\section{Negative-ion threshold inferred from coil and density data}

\subsection*{Model and instability criterion}

An inductive O$_2$ plasma at 20 mTorr has electron density $n_e$ and negative-ion density $n_-$. Power is coupled inductively, and $I$ is the rms coil current. The model takes
\begin{equation}
P_{\rm abs}=I^2\,\frac{2R_m n_i n_e}{n_e^2+n_i^2},\qquad
P_{\rm loss}=b\,(n_e+\kappa n_-),
\label{eq:model}
\end{equation}
where $R_m$, $b$, $\kappa$ and $n_i$ are positive constants at fixed pressure and electron temperature $T_e$. Here $n_i$ is the electron density of maximum plasma resistance, not an ion density. On the time scale of the electron response, $T_e$ and $n_-$ are held fixed, so that
\begin{equation}
C\,\frac{dn_e}{dt}=P_{\rm abs}-P_{\rm loss},\qquad C>0,
\end{equation}
with $C$ the electron thermal energy per unit density.

At fixed $I$, differentiate the right-hand side with respect to $n_e$ and eliminate $I^2$ through the equilibrium condition $P_{\rm abs}=P_{\rm loss}$. A small perturbation then grows at the rate
\begin{equation}
\gamma=\frac{b}{C}\,
\frac{\kappa n_-(n_i^2-n_e^2)-2n_e^3}{n_e(n_e^2+n_i^2)} .
\label{eq:growth}
\end{equation}
For $n_e\ge n_i$ the rate is negative and the equilibrium is stable. For $n_e<n_i$ it is unstable if
\begin{equation}
\Lambda\equiv\frac{\kappa n_-(n_i^2-n_e^2)}{2n_e^3}>1 .
\label{eq:lambda}
\end{equation}
If a controller instead holds $P_{\rm abs}$ constant during the electron response, the rate is $-b/C<0$. Equilibria that are unstable at fixed current can therefore be measured under power control.

\subsection*{Problem}

Two steady states, A and B, are held by such a controller at the same pressure and $T_e$. The data below are made up for this exercise and rounded as measured data are. The electron and negative-ion densities are called $n_j$ and $m_j$, with $j=A,B$; $P_j$ is the power absorbed by the plasma.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & State A & State B & Relative standard error\\
\hline
$n_j$ (cm$^{-3}$) & $2.02 \times 10^{10}$ & $8.05 \times 10^{10}$ & 2\%\\
$m_j$ (cm$^{-3}$) & $6.1 \times 10^{10}$ & $3.9 \times 10^{10}$ & 5\%\\
$P_j$ (W) & $80$ & $221$ & 1\%\\
$I_j$ (A) & $7.62$ & $11.1$ & 0.5\%\\
\hline
\end{tabular}
\end{center}

The errors are independent. Infer $n_i$ and $\kappa$, and decide whether each state would be stable if the coil current were fixed at its measured value. Propagate the errors to first order.

\subsection*{Solution}

\textbf{Parameters.} The plasma resistance is $P_j/I_j^2$. Dividing it by $n_j$ and taking the ratio of the two states eliminates $R_m$:
\begin{equation}
\rho\equiv\frac{P_A I_B^2 n_B}{P_B I_A^2 n_A}
=\frac{n_B^2+n_i^2}{n_A^2+n_i^2},\qquad
n_i^2=\frac{n_B^2-\rho n_A^2}{\rho-1}.
\label{eq:ni}
\end{equation}
The ratio of the losses eliminates $b$:
\begin{equation}
\beta\equiv\frac{P_B}{P_A}=\frac{n_B+\kappa m_B}{n_A+\kappa m_A},\qquad
\kappa=\frac{n_B-\beta n_A}{\beta m_A-m_B}.
\label{eq:kappa}
\end{equation}
The data give $\rho=3.06$ and $\beta=2.76$, hence $n_i=5.04 \times 10^{10}$ cm$^{-3}$ and $\kappa=0.191$.

\textbf{Errors of the parameters.} Write $\varepsilon(X)=\delta X/X$ and define
\begin{equation}
D_j=n_j^2+n_i^2,\quad h_j=\frac{n_i^2-n_j^2}{D_j},\quad
f_j=\frac{n_j}{n_j+\kappa m_j},\quad
G=\frac{D_AD_B}{n_B^2-n_A^2},\quad q=\frac{1}{f_B-f_A}.
\end{equation}
Differentiating the logarithms of the two ratios gives
\begin{align}
\delta(n_i^2)&=-G\,[\varepsilon(P_A)-\varepsilon(P_B)-2\varepsilon(I_A)+2\varepsilon(I_B)
+h_B\varepsilon(n_B)-h_A\varepsilon(n_A)],\\
\varepsilon(\kappa)&=q\,[\varepsilon(P_A)-\varepsilon(P_B)+f_B\varepsilon(n_B)
-f_A\varepsilon(n_A)\nonumber\\
&\qquad+(1-f_B)\varepsilon(m_B)-(1-f_A)\varepsilon(m_A)].
\end{align}
Let $u_P,u_I,u_n,u_m$ be the relative standard errors in the table. Since $\varepsilon(n_i)=\delta(n_i^2)/(2n_i^2)$, adding independent contributions in quadrature yields
\begin{align}
\frac{\sigma_{n_i}}{n_i}&=\frac{G}{2n_i^2}
\sqrt{2u_P^2+8u_I^2+(h_A^2+h_B^2)u_n^2},\\
\frac{\sigma_\kappa}{\kappa}&=|q|
\sqrt{2u_P^2+(f_A^2+f_B^2)u_n^2+[(1-f_A)^2+(1-f_B)^2]u_m^2}.
\end{align}
These are 2.3\% for $n_i$ and 12\% for $\kappa$.

\textbf{Stability.} State B has $n_B>n_i$ at the inferred values, so it is stable at fixed current. State A has $n_A<n_i$, and Eq.~\eqref{eq:lambda} gives $\Lambda_A=1.50$. Its error must be formed from the original data, because $n_i$ and $\kappa$ share errors. With $g=G/(n_i^2-n_A^2)$, substitution of the two error formulas into the logarithmic differential of $\Lambda_A$ gives
\begin{align}
\varepsilon(\Lambda_A)&=(q-g)[\varepsilon(P_A)-\varepsilon(P_B)]
+2g[\varepsilon(I_A)-\varepsilon(I_B)]\nonumber\\
&\quad+(qf_B-gh_B)[\varepsilon(n_B)-\varepsilon(n_A)]
+q(1-f_B)[\varepsilon(m_B)-\varepsilon(m_A)].
\end{align}
Each kind of datum enters through a difference between the states. A relative error common to both electron densities therefore cancels to first order, as does one common to both negative-ion densities. For the independent errors of the table,
\begin{equation}
\frac{\sigma_\Lambda}{\Lambda_A}=\sqrt{2}\,
\sqrt{(q-g)^2u_P^2+4g^2u_I^2+(qf_B-gh_B)^2u_n^2+q^2(1-f_B)^2u_m^2}.
\end{equation}
Thus $\Lambda_A=1.50\pm0.19$, which exceeds 1 by more than two standard errors. At the measured $n_A$, the inferred threshold is $n_-=m_A/\Lambda_A=4.06 \times 10^{10}$ cm$^{-3}$, below the measured $m_A$. The model therefore assigns state A an unstable electron response at fixed coil current.

State A lies below the stability boundary $\Lambda=1$, on the side that is unstable at fixed coil current, and state B lies above it. The boundary is plotted in the plane of $n_-$ and $n_e$, with $n_i=5.04 \times 10^{10}$ cm$^{-3}$ and $\kappa=0.191$ held at their inferred values. It rises with $n_-$ but stays below $n_i$.

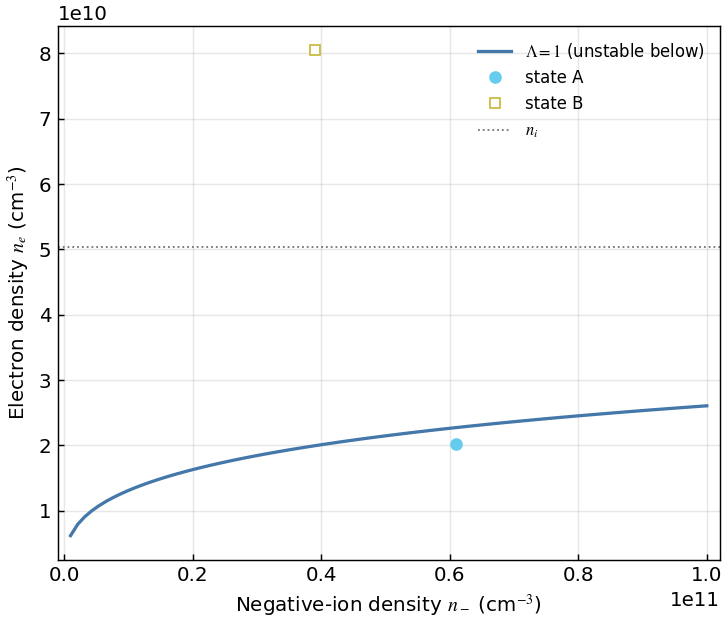

